# From a desorption spectrum to a distribution of binding energies

A heated oxide film releases adsorbed molecules at a rate $R(T)$. If the surface offers sites of many binding energies, the spectrum $R(T)$ contains their distribution. Two limits are inverted below: molecules that stay on their sites until they desorb, and molecules that move between sites much faster than they desorb. The illustration is a model of water on the (110) surface of rutile TiO₂, taken as the dielectric of a memory capacitor.

## 1. Premises and conventions

1. The temperature rises linearly, $T=T_0+\beta t$, with $\beta>0$.
2. A site of binding energy $E>0$ loses its molecule at the first-order rate constant $\nu e^{-E/kT}$. The prefactor $\nu$ is constant and the same for all sites, and $k$ is Boltzmann's constant.
3. Desorbed molecules do not return.
4. $N(E)\,dE$ is the fraction of sites with energy between $E$ and $E+dE$, so $\int_0^\infty N\,dE=1$.
5. The coverage $\theta$ is the occupied fraction of all sites. The rate is $R=-d\theta/dt=-\beta\,d\theta/dT$, in inverse seconds.

Sections 2 to 5 add two premises: molecules do not move between sites, and all sites are occupied at the start.

## 2. Survival on one kind of site

Let $S(E,T)$ be the probability that a site of energy $E$ is still occupied at $T$. From premises 1 to 3,

$$\frac{dS}{dT}=-\frac{\nu}{\beta}e^{-E/kT}S .$$

Hence $S=e^{-\Lambda}$ with

$$\Lambda(E,T)=\frac{\nu}{\beta}\int_{T_0}^{T}e^{-E/kT'}\,dT' .$$

Take $T_0$ low enough that the part of the integral from 0 to $T_0$ adds much less than 1 to $\Lambda$ at the energies of interest. The lower limit may then be set to zero.

Write $x=E/kT$ and substitute $E/kT'=x+w$. Then $dT'=-(E/k)\,dw/(x+w)^2$, and

$$\Lambda=\frac{\nu T}{\beta}\,\frac{e^{-x}}{x}\,g(x),\qquad g(x)=\int_0^\infty\frac{e^{-w}}{(1+w/x)^2}\,dw .$$

For $w>0$ we have $1-2w/x<(1+w/x)^{-2}<1$. Multiplying by $e^{-w}$ and integrating gives

$$1-\frac{2}{x}<g(x)<1 .$$

So $g\to1$ when $x\gg1$.

## 3. The survival function is a Gumbel step

Define $x_*$ as the value of $x$ at which $\Lambda=1$ when $g$ is replaced by 1:

$$x_*e^{x_*}=\frac{\nu T}{\beta}.$$

The solution is the principal branch $W$ of the Lambert function, so

$$\boxed{E_*(T)=kT\,x_*=kT\,W\!\left(\frac{\nu T}{\beta}\right)}$$

Now measure energy from $E_*$ in units of $kT$, with $y=(E-E_*)/kT$ and $x=x_*+y$. Because $(\nu T/\beta)e^{-x_*}/x_*=1$,

$$\Lambda=e^{-y}\,\frac{g(x_*+y)}{1+y/x_*}.$$

For $x_*\gg1$ and $|y|\ll x_*$ the fraction tends to 1, which leaves

$$S\simeq\exp\!\left(-e^{-y}\right).$$

This is the cumulative Gumbel distribution. Sites well below $E_*$ are empty and sites well above it are full. As $T$ rises, the step moves to higher energy.

## 4. Position and width of the step

The derivative of the step,

$$\frac{\partial S}{\partial E}=\frac{1}{kT}\,p(y),\qquad p(y)=e^{-y-e^{-y}},$$

is a normalised weight in energy. Its moments follow from $u=e^{-y}$:

$$\langle y\rangle=-\int_0^\infty \ln u\;e^{-u}\,du=\gamma,\qquad
\langle y^2\rangle=\int_0^\infty(\ln u)^2e^{-u}\,du=\gamma^2+\frac{\pi^2}{6}.$$

Here $\gamma$ is Euler's constant, about 0.577. The mean energy and the standard deviation of the step are therefore

$$E_m=E_*+\gamma kT,\qquad \sigma=\frac{\pi kT}{\sqrt6}.$$

The maximum of $p$ lies at $y=0$, where $p=1/e$. Half of this height is reached where

$$y+e^{-y}=1+\ln 2 .$$

The two roots are $y_-=$ −0.985 and $y_+=$ 1.46. Their difference gives a full width at half maximum of 2.45 $kT$. The standard deviation is 1.28 $kT$. These widths set the energy resolution of the inversion at temperature $T$.

## 5. Inversion for independent sites

The total coverage is the sum over all sites, $\theta(T)=\int_0^\infty N(E)\,S(E,T)\,dE$. Let

$$G(E)=\int_E^\infty N(E')\,dE'$$

be the fraction of sites bound more strongly than $E$, so $G'=-N$. Integrate by parts. The boundary terms vanish because $G(\infty)=0$ and $S$ vanishes at energies far below $E_*$. This gives

$$\theta(T)=\int G(E)\,\frac{\partial S}{\partial E}\,dE .$$

The coverage is thus $G$ averaged over the Gumbel weight. A Taylor expansion about the mean energy has no linear term:

$$\theta(T)=G(E_m)-\frac{\sigma^2}{2}N'(E_m)+\dots$$

If $N$ is constant across the weight, $G$ is linear there and $\theta=G(E_m)$. Differentiating with respect to $T$ and using $R=-\beta\,d\theta/dT$,

$$\boxed{N(E_m)\simeq\frac{R/\beta}{dE_m/dT}}$$

The derivative of the energy scale comes from $x_*+\ln x_*=\ln(\nu T/\beta)$. Differentiating this relation gives $T\,dx_*/dT=x_*/(x_*+1)$, so

$$\frac{dE_*}{dT}=k\,\frac{x_*(x_*+2)}{x_*+1},\qquad \frac{dE_m}{dT}=\frac{dE_*}{dT}+\gamma k .$$

A simpler form treats the step as a sharp edge at $E_*$:

$$\boxed{N(E_*)\simeq\frac{R/\beta}{dE_*/dT}}$$

It differs from the first form in two ways. The energy label is lower by $\gamma kT$, which is less than $\sigma$. The denominator is smaller by $\gamma k$, a relative change that falls as $1/x_*$. The mean-centred form removes the first-order labelling error.

The energy label depends on the adopted prefactor. From $x_*+\ln x_*=\ln(\nu T/\beta)$,

$$\frac{\partial E_*}{\partial\ln\nu}=kT\,\frac{x_*}{x_*+1}<kT .$$

A tenfold increase of the adopted $\nu$ thus raises the energy label by less than $kT\ln10$.

## 6. Inversion for fast diffusion

Now drop the premise that molecules stay on their sites. Let them hop so fast that they are in equilibrium among the sites at every moment, with at most one molecule per site and no other interaction. The start may be at any coverage.

**Occupation.** Let $f_i$ be the occupation of sites with energy $E_i$. For sites with equal internal partition functions, detailed balance between $i$ and $j$ reads

$$f_i(1-f_j)e^{-E_i/kT}=f_j(1-f_i)e^{-E_j/kT}.$$

Hence $\dfrac{f_i}{1-f_i}e^{-E_i/kT}$ is the same for all sites. Call this common value $e^{-\varepsilon/kT}$. Then

$$f(E)=\frac{1}{1+e^{(\varepsilon-E)/kT}} .$$

The energy $\varepsilon$ is the edge between mostly full and mostly empty sites.

**Rate.** The definition of $\varepsilon$ gives $f e^{-E/kT}=(1-f)e^{-\varepsilon/kT}$. Summing the desorption rate over all sites,

$$R=\nu\int N f e^{-E/kT}\,dE=\nu(1-\theta)\,e^{-\varepsilon/kT}.$$

**Two energies from one rate.** The first-order rate law written for the whole surface, $R=\nu\theta e^{-E(\theta)/kT}$, defines an effective desorption energy:

$$\boxed{E(\theta)=-kT\ln\frac{R}{\nu\theta}}$$

Comparison with the rate above connects it to the edge:

$$\varepsilon=-kT\ln\frac{R}{\nu(1-\theta)},\qquad E(\theta)=\varepsilon+kT\ln\frac{\theta}{1-\theta}.$$

The two energies coincide at half coverage.

**Distribution.** The coverage is $\theta=\int N f\,dE$. The weight $\partial f/\partial E$ is symmetric about $\varepsilon$ and has standard deviation $\pi kT/\sqrt3$. If $N$ is constant across this weight, the argument of Section 5 gives $\theta=G(\varepsilon)$. The edge then depends on coverage alone, and

$$N(\varepsilon)=-\frac{d\theta}{d\varepsilon}.$$

**Prefactor from collapse.** Take two runs with the same $\beta$ and $T_0$ but different initial coverages. Both obey the same first-order differential equation for $\theta(T)$, whose solutions do not cross. The run that starts lower stays lower, so it reaches a chosen $\theta$ at a lower temperature. The two temperatures $T_1$ and $T_2$ at this coverage therefore differ.

Analyse both runs with a trial prefactor $\nu'$. Each trial edge energy is $\varepsilon'=\varepsilon+kT\ln(\nu'/\nu)$. Since $\varepsilon$ is the same in both runs,

$$\varepsilon_1'-\varepsilon_2'=k(T_1-T_2)\ln\frac{\nu'}{\nu}.$$

This vanishes if and only if $\nu'=\nu$. The correct prefactor is the one that makes the curves $\varepsilon(\theta)$ from all initial coverages collapse. For the effective energy the same step gives

$$E_1'-E_2'=k(T_1-T_2)\left[\ln\frac{\nu'}{\nu}+\ln\frac{\theta}{1-\theta}\right],$$

so collapse of $E(\theta)$ returns the correct $\nu$ at $\theta=1/2$.

## 7. Illustration: water on a TiO₂(110) capacitor oxide

**Model.** Water molecules sit on independent sites and desorb intact under the premises of Sections 1 to 5. The ramp starts at 100 K and runs at 2 K/s. The prefactor is assumed to be 10¹³ s⁻¹. The distribution is an assumed Gaussian with mean 0.9 eV and standard deviation 0.12 eV. We compute the rate at 300 K from this known distribution, invert it, and compare.

**Site density.** The rectangular surface cell of rutile (110) has sides $c$ and $\sqrt2\,a$. The compiled values at 295 K are $a=$ 4.59308 Å and $c=$ 2.95889 Å (Burdett 1987). With an assumed single site per cell, the site density is

$$n_s=\frac{1}{\sqrt2\,a\,c},$$

which equals 5.20 × 10¹⁴ cm⁻².

**Spectrum.** The rate is

$$R=\nu\int N(E)\,e^{-E/kT}e^{-\Lambda(E,T)}\,dE ,$$

with the full $g(x)$ kept in $\Lambda$. Substituting $T'=T/t$ in the integral for $\Lambda$ expresses it through an exponential integral:

$$\Lambda=\frac{\nu T}{\beta}\,E_2(x),\qquad E_2(x)=\int_1^\infty\frac{e^{-xt}}{t^2}\,dt .$$

Numerical integration over $E$ gives $R=$ 0.0154 s⁻¹. The desorbing flux $n_sR$ is 8.00 × 10¹² molecules per cm² and second. Dividing a flux by $n_s$ returns the $R$ that enters the inversion.

**Energy scale.** The Lambert function gives $x_*=$ 31.5, and so $E_*=$ 0.814 eV and $E_m=$ 0.829 eV. The derivatives are $dE_*/dT=$ 2.80 meV/K and $dE_m/dT=$ 2.85 meV/K.

**Starting temperature.** At the energy $E_*-3kT$, the part of $\Lambda$ dropped by setting $T_0$ to zero is at most 4.4 × 10⁻²⁵. Since $S$ increases with $E$ for any $T_0$, sites below this energy are emptier still.

**Inversion.** The two forms give:

| Form | Energy (eV) | $N$ from the rate (eV⁻¹) | $N$ of the model (eV⁻¹) | Difference (%) |
|---|---|---|---|---|
| Edge at $E_*$ | 0.814 | 2.75 | 2.57 | 6.7 |
| Mean at $E_m$ | 0.829 | 2.70 | 2.79 | −3.3 |

The mean-centred form lies closer to the distribution that was put in.

The distribution $N(E_m)$ from the mean-centred form is plotted against temperature together with the model value at the same energy $E_m(T)$, for a ramp of 2 K/s, a prefactor of 10¹³ s⁻¹ and the assumed Gaussian with mean 0.9 eV and standard deviation 0.12 eV. The inversion follows the model across the whole peak, but it is slightly too low around the maximum and slightly too high in the wings.

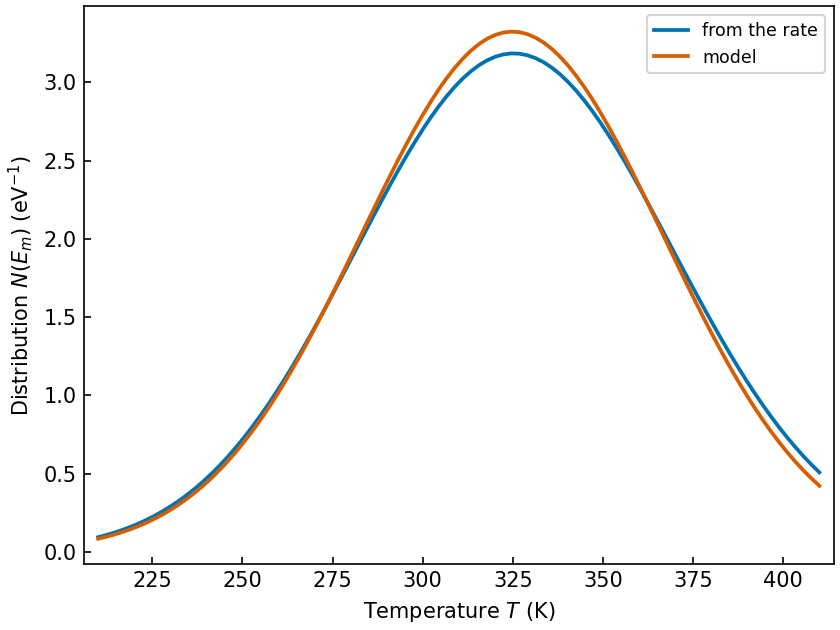

**Resolution.** At this temperature the step has a full width at half maximum of 63.2 meV and a standard deviation of 33.2 meV. The latter is smaller than the standard deviation of the assumed distribution, so the model distribution is broader than the step that scans it. A tenfold larger prefactor would raise $E_*$ by 57.8 meV.